# Error of the series-resistance wall-loss formula in a slab

Hydrogen atoms between two silicon-coated electrodes must diffuse to a wall and then be removed there. A global model joins the two steps like resistors in series. With half-gap $l$, diffusion coefficient $D$, wall loss speed $s$ and

$$B=\frac{sl}{D},$$

the series formula for the loss rate is

$$k_f=\frac{D}{l^2}\,\frac{1}{4/\pi^2+1/B}.$$

The diffusion equation gives instead

$$k=\frac{D}{l^2}x^2,\qquad x\tan x=B,\qquad 0<x<\frac{\pi}{2}.$$

**Result.** For every finite $B>0$ the series formula is low, $k_f<k$. Its relative error

$$\delta=1-\frac{k_f}{k}$$

is less than 5 percent, and it tends to zero for $B\to0$ and for $B\to\infty$. The error is referred to $k$, not to $k_f$.

Two derivations follow. Route A solves for the decay mode and finds the largest error. Route B bounds the decay time without solving the equation for $x$.

## 1. The model

The electrodes lie at $z=\pm l$ and are wide enough to be treated as infinite planes. The source of atoms is off, and no atoms are lost in the gas. The density $n(z,t)$ obeys

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial z^2},$$

and the flux into each wall is $J=sn$. Both $D$ and $s$ are constants, and $s$ is the same at both walls.

The speed $s$ follows from the probability $\gamma$ that an atom is lost when it strikes the wall. Let $\bar v=\sqrt{8k_BT/(\pi m)}$ be the mean thermal speed. In the diffusion approximation the one-way flux toward the wall is $n\bar v/4+J/2$, and the one-way flux back is $n\bar v/4-J/2$. Their difference is $J$. The wall removes the fraction $\gamma$ of the incoming flux, so

$$J=\gamma\left(\frac{n\bar v}{4}+\frac J2\right)
\quad\Rightarrow\quad
s=\frac Jn=\frac{\gamma\bar v}{2(2-\gamma)}.$$

Put $y=z/l$ and measure rates in units of $D/l^2$. The scaled rates are

$$\kappa=\frac{kl^2}{D}=x^2,\qquad \kappa_f=\frac{1}{4/\pi^2+1/B}.$$

The two terms in $1/\kappa_f$ have separate meanings. The first is the decay time for perfectly absorbing walls, where $x=\pi/2$. The second is the emptying time of a uniform gas: the content $2ln$ per unit area loses $2sn$ per unit time, which gives the time $l/s$, or $1/B$ in units of $l^2/D$.

## 2. Route A: solve for the mode

### Step 1: the slowest decay

Insert $n=u(y)\,e^{-kt}$ into the diffusion equation:

$$-u''=\kappa u,\qquad u'(1)=-Bu(1),\qquad u'(-1)=Bu(-1).$$

Multiply by $u$ and integrate over the slab. Integration by parts gives

$$\kappa\int_{-1}^{1}u^2\,dy=\int_{-1}^{1}u'^2\,dy+B\left[u(1)^2+u(-1)^2\right]>0,$$

so $\kappa$ is positive and can be written as $x^2$ with $x>0$.

The even modes are $\cos(xy)$. The wall condition gives $x\sin x=B\cos x$, which is $x\tan x=B$. On $0<x<\pi/2$ the left side rises from zero to infinity, so there is one root in this interval.

The odd modes are $\sin(xy)$, with $x\cot x=-B$. On $0<x\le\pi/2$ the left side is not negative, so no odd mode has a root there. The cosine mode with $x<\pi/2$ is therefore the slowest of all.

This cosine is positive throughout the slab. A nonnegative starting density that is not zero everywhere has a positive overlap with it. By the Sturm–Liouville expansion, the late decay then has the rate $k=Dx^2/l^2$.

### Step 2: one function for the error

Since $1/B=\cot x/x$, the ratio of the two rates is

$$r(x)=\frac{k}{k_f}=x^2\left(\frac4{\pi^2}+\frac{\cot x}{x}\right)
=\frac{4x^2}{\pi^2}+x\cot x .$$

At $x\to0$ the first term vanishes and the second tends to 1. At $x=\pi/2$ the first term is 1 and the second vanishes. Thus $r=1$ in both limits.

### Step 3: the sign of the error

The partial-fraction expansion of the cotangent is

$$x\cot x=1-2\sum_{n=1}^{\infty}\frac{x^2}{n^2\pi^2-x^2}.$$

Put $q=x^2$. Each term of the sum can be written as

$$\frac{q}{n^2\pi^2-q}=\frac{n^2\pi^2}{n^2\pi^2-q}-1,$$

and its second derivative with respect to $q$ is

$$\frac{2n^2\pi^2}{(n^2\pi^2-q)^3}>0\qquad\text{for }0\le q\le\frac{\pi^2}{4}.$$

The sum is strictly convex in $q$. It enters $r$ with a minus sign, and the remaining term $4q/\pi^2$ is linear. Hence $r$ is strictly concave in $q$.

A strictly concave function that equals 1 at both ends of an interval exceeds 1 inside it and has a single maximum. Therefore $k>k_f$ for every finite $B>0$.

### Step 4: the largest error

The maximum of $r$ satisfies

$$\frac{dr}{dx}=\frac{8x}{\pi^2}+\cot x-\frac{x}{\sin^2x}=0 .$$

The root is $x_*=$ 1.148, which corresponds to $B_*=$ 2.55. There $r_*=$ 1.0506, and the largest error is

$$\delta_*=1-\frac1{r_*},$$

which equals 4.82 percent. This proves the limit of 5 percent. Referred to $k_f$ instead, the largest deviation is $r_*-1$, or 5.06 percent. The stated limit thus depends on taking $k$ as the reference.

### Step 5: how the error vanishes

For small $x$, $x\cot x=1-x^2/3+\dots$ and $B=x^2+\dots$. To first order in $B$,

$$\delta\simeq\left(\frac4{\pi^2}-\frac13\right)B\qquad(B\to0).$$

For large $B$ put $x=\pi/2-w$. Then $B\simeq\pi/(2w)$, and expansion of $r$ gives $r-1\simeq w(\pi/2-4/\pi)$. Hence

$$\delta\simeq\left(\frac{\pi^2}{4}-2\right)\frac1B\qquad(B\to\infty).$$

## 3. Route B: bound the decay time

### Step 1: keep the even part

Split the density into even and odd parts. Since $n(z)$ and $n(-z)$ are both nonnegative, half their difference cannot exceed half their sum in magnitude. The odd part therefore cannot outlast the even part. The even part has zero slope at $y=0$, so the half-slab $0\le y\le1$ suffices.

### Step 2: turn the diffusion operator into a time operator

For a given function $f(y)$, solve

$$-u''=f,\qquad u'(0)=0,\qquad -u'(1)=Bu(1).$$

One integration gives $-u'(y)=\int_0^yf(y')\,dy'$. At the wall this gives $u(1)=(1/B)\int_0^1f(y')\,dy'$. A second integration, from $y$ to the wall, yields

$$u(y)=\int_0^1\left[\frac1B+1-\max(y,y')\right]f(y')\,dy'\equiv(\mathcal Tf)(y).$$

A decay mode has $f=\kappa u$, so $\mathcal Tu=u/\kappa$. The eigenvalues of $\mathcal T$ are the decay times in units of $l^2/D$.

The kernel is continuous, symmetric and positive. The largest eigenvalue $\tau$ is therefore the maximum of $\langle f,\mathcal Tf\rangle$ over functions with $\langle f,f\rangle=1$, where $\langle f,g\rangle=\int_0^1fg\,dy$. Its eigenfunction has one sign, because replacing $f$ by $|f|$ raises the quotient whenever $f$ changes sign. A nonnegative density that is not zero everywhere overlaps with it, so $\tau=1/\kappa$ governs the late decay.

### Step 3: the two resistances

The operator is a sum,

$$\mathcal T=\mathcal T_0+b\,\mathcal P,\qquad b=\frac1B .$$

Here $\mathcal T_0$ has the kernel $1-\max(y,y')$ and describes perfectly absorbing walls. Its normalized eigenfunctions and eigenvalues are

$$\varphi_m=\sqrt2\cos\left[(m+\tfrac12)\pi y\right],\qquad
\tau_m=\frac{1}{(m+\frac12)^2\pi^2},\qquad m=0,1,2,\dots$$

The largest is $a=\tau_0=4/\pi^2$. The operator $\mathcal P$ has the kernel 1. It projects onto the constant function $e(y)=1$, which has unit norm, so

$$\langle f,\mathcal Tf\rangle=\langle f,\mathcal T_0f\rangle+b\,\langle e,f\rangle^2 .$$

### Step 4: the series time is an upper bound

For any $f$ of unit norm the first term is at most $a$ and the second at most $b$. Equality in both requires $f$ to be proportional to $\varphi_0$ and to $e$ at once. This is impossible, since $\varphi_0$ is not constant. Hence

$$\tau<a+b=\frac4{\pi^2}+\frac1B=\frac1{\kappa_f},$$

which is $k>k_f$. The two times would add without error if one density profile maximized both terms.

### Step 5: a lower bound from two profiles

All eigenvalues of $\mathcal T_0$ are positive. Dropping all but the largest lowers the quotient or leaves it unchanged:

$$\langle f,\mathcal Tf\rangle\ge a\langle\varphi_0,f\rangle^2+b\langle e,f\rangle^2 .$$

The right side is largest for an $f$ in the plane spanned by $\varphi_0$ and $e$. Their overlap is

$$c=\langle e,\varphi_0\rangle=\sqrt2\int_0^1\cos\frac{\pi y}{2}\,dy=\frac{2\sqrt2}{\pi}.$$

Choose orthonormal axes in this plane with $\varphi_0=(1,0)$ and $e=(c,\sqrt{1-c^2})$. The quadratic form has the matrix

$$M=\begin{pmatrix}a+bc^2&bc\sqrt{1-c^2}\\ bc\sqrt{1-c^2}&b(1-c^2)\end{pmatrix},$$

with trace $a+b$ and determinant $ab(1-c^2)$. Its larger eigenvalue is a lower bound on $\tau$:

$$\tau\ge\tau_L=\frac{a+b}{2}\left[1+\sqrt{1-\frac{4ab(1-c^2)}{(a+b)^2}}\,\right].$$

### Step 6: the bound on the error

Since $k_f/k=\tau/(a+b)$,

$$\delta\le\frac12\left[1-\sqrt{1-\frac{4ab(1-c^2)}{(a+b)^2}}\,\right].$$

With $a$ fixed, the fraction under the root vanishes for $b\to0$ and for $b\to\infty$. This proves both limits. For all $b$, $4ab\le(a+b)^2$, so the root is at least $c$ and

$$\delta\le\frac{1-c}{2}=\frac12-\frac{\sqrt2}{\pi}.$$

The right side is 4.98 percent, which is below 5 percent. It lies above the maximum of 4.82 percent from Route A, as a bound must.

$B$ is varied on a logarithmic axis, and the plot shows the error $\delta$ from Route A with the upper bound from Route B; neither depends on any other parameter. The error has a single maximum at $B_*=$ 2.55 and falls toward zero on both sides. The bound follows it closely from above, and the two curves merge at large $B$.

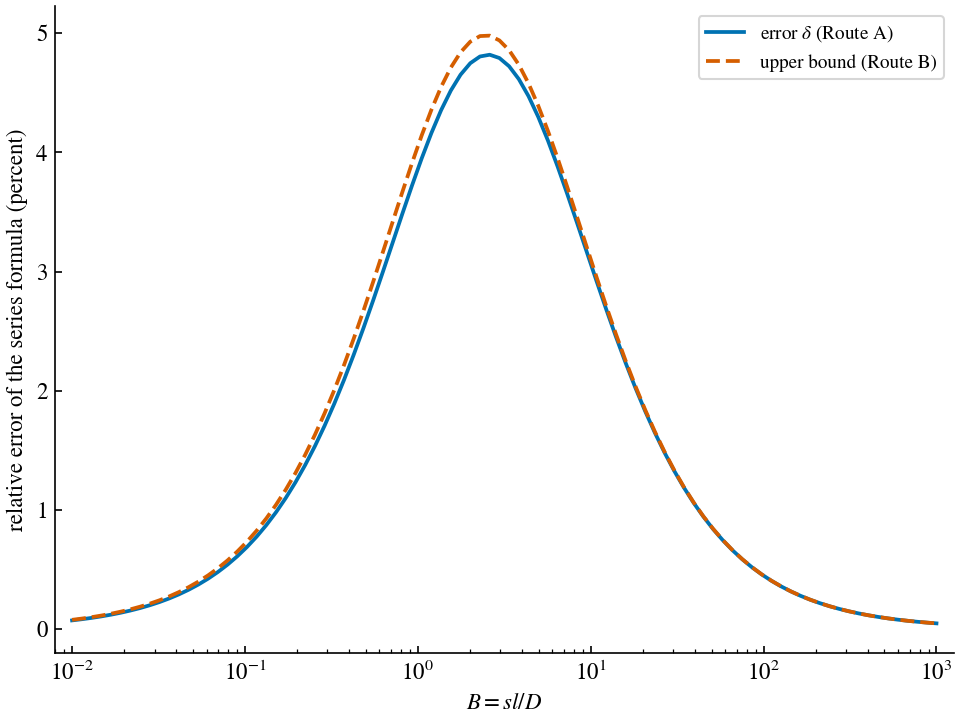

## 4. Worked case: hydrogen atoms at 300 Pa

Take a gas temperature of 400 K, a half-gap of 10 mm and an atomic mass of 1.008 amu. The model uses an assumed product $pD=$ 24 Pa m²/s, independent of pressure, and an assumed loss probability $\gamma=$ 0.03 on the silicon coating. The results below are those of this model.

1. The diffusion coefficient is $D=$ 0.0800 m²/s.
2. The mean speed is 2900 m/s, so $s=$ 22.1 m/s.
3. The parameter $B=sl/D$ is 2.76.
4. The root of $x\tan x=B$ is $x=$ 1.170, and $k=$ 1095 s⁻¹.
5. The series formula gives $k_f=$ 1042 s⁻¹.
6. The formula is low by 4.81 percent.

The bounds of Route B can be checked on the decay time. The lower bound is 0.9120 ms, the decay time $1/k$ is 0.9135 ms, and the series time is 0.9597 ms.

At fixed $T$, $l$ and $\gamma$, $B$ is proportional to pressure because $D\propto1/p$. The largest error in this model therefore falls at $pB_*/B=$ 278 Pa.

## 5. Consequence for extracting a wall loss speed

A small error in the rate can become a larger error in $s$ when the formula is inverted. Suppose $k$, $D$ and $l$ are known. The series formula returns a value $B_f$ from

$$\frac1{B_f}=\frac1{x^2}-\frac4{\pi^2},\qquad x=l\sqrt{k/D},$$

while the diffusion model has $1/B=\cot x/x$. The ratio of extracted to true loss speed is

$$\frac{s_f}{s}=\frac{B_f}{B}=\frac{x\cot x}{1-4x^2/\pi^2}.$$

Euler's products for cosine and sine turn this into

$$\frac{s_f}{s}=\prod_{n=1}^{\infty}\frac{1-x^2/[(n+\frac12)^2\pi^2]}{1-x^2/(n^2\pi^2)} .$$

Each factor equals 1 at $x=0$ and rises with $x$, because $1/(n+\frac12)^2<1/n^2$. The extracted speed is therefore too high for every finite $B>0$. The ratio rises toward its limit at $x\to\pi/2$,

$$\frac{s_f}{s}\to\frac{\pi^2}{8},$$

which is an excess of 23.4 percent. The rate error vanishes in this same limit.

In the worked case, inversion of the series formula gives $s_f=$ 24.6 m/s in place of 22.1 m/s. With $\gamma=4s/(\bar v+2s)$, the extracted loss probability is 0.0333 in place of 0.03. Solving $B=x\tan x$ with $x=l\sqrt{k/D}$ removes this error at no extra cost in data.

The table shows both errors for chosen values of $B$.

| $B$ | $\kappa=x^2$ | $\kappa_f$ | rate low by (percent) | extracted $s$ high by (percent) |
|---|---|---|---|---|
| 0.1 | 0.0968 | 0.0961 | 0.671 | 0.703 |
| 1 | 0.740 | 0.712 | 3.86 | 5.74 |
| 10 | 2.04 | 1.98 | 3.07 | 18.3 |
| 100 | 2.42 | 2.41 | 0.447 | 22.8 |

## 6. What each route assumes

**Both routes** assume one-dimensional diffusion, constant $D$ and $s$, equal walls, no source during the decay and no loss in the gas. The rate $k$ is that of the late decay, after the faster modes have died out. The relation between $s$ and $\gamma$ further assumes the one-way fluxes stated in Section 1.

**Route A** uses the explicit cosine mode, the Sturm–Liouville expansion and the partial-fraction expansion of the cotangent. The sign of the error then follows from concavity. The size of the largest error requires one numerical root.

**Route B** uses the symmetry of the slab and the spectral theorem for a continuous symmetric kernel. It needs the modes for perfectly absorbing walls, but neither the mode at finite $B$ nor the equation $x\tan x=B$. Its price is a bound on the error in place of the maximum itself.

The inequality in Route B, Step 4, also survives a weaker premise. Let $D$ be a positive, continuous and even function of $z$. Two integrations then give the time kernel

$$\frac ls+l^2\int_{\max(y,y')}^{1}\frac{d\eta}{D(\eta)} .$$

The wall term is still a constant kernel, and the other term is still the time operator for perfectly absorbing walls. The sum of their largest times again exceeds the decay time. The series formula stays low if its diffusion term is the decay time for perfectly absorbing walls with the same $D(z)$. The 5 percent limit does not carry over by this argument, because the overlap $c$ changes with the profile of $D$.